The current carried by diffusing atoms: Onsager reciprocal of the electromigration force

An electric field E pushes each atom of a metal with a force eZ*E. Reciprocity turns this into a statement about atoms that diffuse with no field: their fluxes carry an electric current. For one mobile species with flux J_a the current density is eZ*J_a. When a Cu tracer moves through Cu, the unlabelled atoms move too, and the current contains both fluxes. The derivation therefore keeps the two from the start.

1. Premises and conventions

The bar lies along z, has a uniform cross-section and one temperature T, and is in no magnetic field. Its crystal lattice is at rest. All fluxes are along z, relative to the lattice.

• J_T and J_H are the number fluxes of tracer atoms (T) and unlabelled host atoms (H). Each atom is counted as neutral, together with the electrons that neutralise it.
• J_e is the number flux of electrons beyond those counted with the atoms. With e > 0 the elementary charge, the total electric current density is j = −eJ_e.
• μ_T and μ_H are the chemical potentials of the neutral atoms. Atoms move by exchange with vacancies, and the vacancies are in local equilibrium, so that their chemical potential is zero.
• μ_e is the electrochemical potential of the electrons. The voltage is φ = −μ_e/e, and the field is E = −dφ/dz = (1/e) dμ_e/dz.
• The fluxes are linear in the forces that drive them.

2. Which force belongs to which flux

At constant temperature, a particle that moves from a plane with potential μ to a neighbouring plane with potential μ + dμ releases the free energy −dμ. The free energy dissipated per unit volume and time is therefore

Φ = −J_T dμ_T/dz − J_H dμ_H/dz − J_e dμ_e/dz.

The vacancies add no term, because their potential is zero everywhere. In the last term, J_e = −j/e and dμ_e/dz = eE, so −J_e dμ_e/dz = jE. With

X_T = −dμ_T/dz and X_H = −dμ_H/dz,

the dissipation becomes

Φ = J_T X_T + J_H X_H + jE.

The forces conjugate to J_T, J_H and j are thus X_T, X_H and E.

3. Linear laws and reciprocity

The linear laws are

J_T = L_TT X_T + L_TH X_H + L_Te E
J_H = L_HT X_T + L_HH X_H + L_He E
j = L_eT X_T + L_eH X_H + L_ee E.

Onsager's theorem applies to independent fluxes and their conjugate forces when the microscopic motion is reversible in time. The fluxes here are rates of change of particle numbers, which keep their sign under time reversal, and there is no magnetic field. Hence

L_TH = L_HT, L_eT = L_Te, L_eH = L_He.

4. What the electromigration force says about the coefficients

Let the effective charge numbers be Z_T and Z_H. The statement that the field acts on the atoms with forces eZ_T E and eZ_H E means that, in the two atomic laws, the field adds these forces to X_T and X_H:

J_T = L_TT (X_T + eZ_T E) + L_TH (X_H + eZ_H E)
J_H = L_HT (X_T + eZ_T E) + L_HH (X_H + eZ_H E).

Comparison of the factors of E with section 3 gives

L_Te = e(L_TT Z_T + L_TH Z_H)
L_He = e(L_HT Z_T + L_HH Z_H).

5. The reciprocal current

Now set E = 0. The third linear law, with L_eT = L_Te and L_eH = L_He, reads

j = e(L_TT Z_T + L_TH Z_H) X_T + e(L_HT Z_T + L_HH Z_H) X_H.

Collect the terms with Z_T and those with Z_H:

j = eZ_T (L_TT X_T + L_HT X_H) + eZ_H (L_TH X_T + L_HH X_H).

Because L_HT = L_TH, the first bracket is J_T at E = 0 and the second is J_H at E = 0. Therefore

j = e(Z_T J_T + Z_H J_H) at E = 0 and uniform T.

If a single species is mobile, the same steps with one atomic flux give

j = eZ*J_a.

The sign has a direct reading. Since J_e = −j/e, one species gives J_e = −Z*J_a. For negative Z*, electrons beyond the neutralising ones travel in the direction of the atoms, and the electric current points the opposite way.

6. Tracer and host of the same element

Take the two kinds of Cu atom to be identical in jump rates, energies and effective charge, so that Z_T = Z_H = Z*. Then

j = eZ*(J_T + J_H) at E = 0.

The next task is to find this sum. Let x be the tracer fraction of the Cu atoms. The label changes no energy, so mixing adds the ideal term to each potential:

μ_T = g + kT ln x
μ_H = g + kT ln(1 − x),

where k is Boltzmann's constant and g is common to both. With F = −dg/dz, differentiation gives

X_T = F − (kT/x) dx/dz
X_H = F + [kT/(1 − x)] dx/dz.

Consider first an equal force on every Cu atom. The label then plays no part, so the tracer takes the share x of the total flux and the host takes the share 1 − x. If L is the total flux per unit of this force,

L_TT + L_TH = xL
L_HT + L_HH = (1 − x)L.

Now return to the general forces. Adding the two atomic laws at E = 0 and using L_TH = L_HT gives

J_T + J_H = (L_TT + L_HT) X_T + (L_TH + L_HH) X_H
= xL X_T + (1 − x)L X_H
= LF.

In the last step the two terms with dx/dz cancel. The current at E = 0 is

j = eZ*LF.

A tracer gradient alone has F = 0. It drives a tracer flux and an equal and opposite host flux, and the net current is zero. A current needs a net flux of Cu.

7. The separate fluxes

Define the tracer diffusivity D* through

L_TT/x − L_TH/(1 − x) = nD*/(kT),

where n is the number of Cu atoms per volume. Together with the sums in section 6 this fixes the coefficients:

L_TT = x²L + x(1 − x)nD*/(kT)
L_TH = L_HT = x(1 − x)[L − nD*/(kT)]
L_HH = (1 − x)²L + x(1 − x)nD*/(kT).

The determinant of this 2 × 2 matrix is x(1 − x)L nD*/(kT). For positive L and D* and 0 < x < 1, the determinant and L_TT are both positive, so atomic diffusion at E = 0 dissipates free energy, as it must. Inserting the coefficients and forces into the atomic laws gives

J_T = xLF − nD* dx/dz
J_H = (1 − x)LF + nD* dx/dz.

The gradient terms are opposite, and the sum is again LF.

8. Why the short circuit gives E = 0

Join the ends of the bar through a conductor without resistance, at the same temperature. The electrons then have the same electrochemical potential at both ends, so the integral of E along the bar is zero.

With the coefficients of sections 4 and 6, L_eT = eZ*xL and L_eH = eZ*(1 − x)L. The current law at any E is therefore

j = L_ee E + eZ*LF.

Let L, F and L_ee be uniform along the bar. In a steady electrical state no charge accumulates, so j is uniform as well. It follows that E is uniform. A uniform field whose integral over the bar is zero is itself zero. The short-circuit current density is therefore

j = eZ*LF = eZ*(J_T + J_H).

9. Numerical illustration: a short-circuited Cu bar with a tracer gradient

Consider a model Cu bar at 1200 K, with length ℓ = 1 mm and cross-section A = 1 mm². At the instant considered, the tracer fraction falls linearly from 0.6 at the left end to 0.4 at the right end. The mean tensile stress σ rises linearly by Δσ = 1 MPa from left to right and is held by external loads.

The model parameters are assumed: n = 85 nm⁻³, Z* = −5, and D* = 5 × 10⁻¹⁴ m²/s. The response to a common force is written as L = nD_s/(kT), with an assumed D_s = 6.4 × 10⁻¹⁴ m²/s. The results below belong to this model.

Stress enters the common potential as g = g₀ − Ωσ, where g₀ is constant and Ω = 1/n is the volume per atom. The force is then

F = Ω dσ/dz = Δσ/(nℓ) = 1.18 × 10⁻²⁰ N,

directed to the right. The net Cu flux is

J_T + J_H = LF = D_s Δσ/(kTℓ) = 3.86 × 10¹⁵ m⁻² s⁻¹.

Halfway along the bar x = 0.5, and the formulas of section 7 give

J_T = 8.519 × 10¹⁷ m⁻² s⁻¹
J_H = −8.481 × 10¹⁷ m⁻² s⁻¹.

Their contributions to the current density are

tracer: eZ*J_T = −682.5 mA/m²
host: eZ*J_H = 679.4 mA/m²
sum: j = eZ*LF = −3.09 mA/m².

The current through the short circuit has the value

I = jA = −3.09 nA.

The negative sign means that the electric current in the bar flows to the left, while the net Cu flux goes to the right. The tracer flux is 221 times the net Cu flux. Inserting the tracer flux alone into eZ*J would overstate the current by this factor, because the host counterflux cancels most of the tracer contribution.

How do the two contributions and their sum change as a tracer gradient is built up from zero? The plot shows them halfway along the bar, at x = 0.5, with Δσ = 1 MPa and the other parameters as above, for gradients much smaller than the 200 m⁻¹ of the example. The tracer and host contributions shift by equal and opposite amounts, and the host contribution changes sign at 0.45 m⁻¹, while the sum stays at −3.09 mA/m².

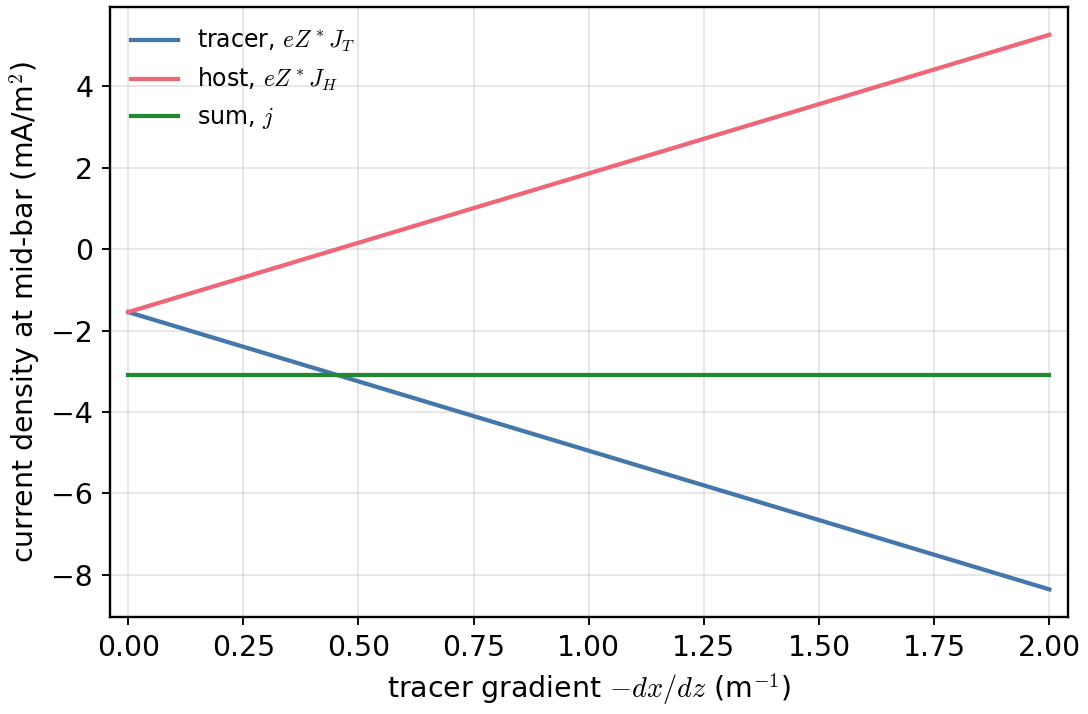

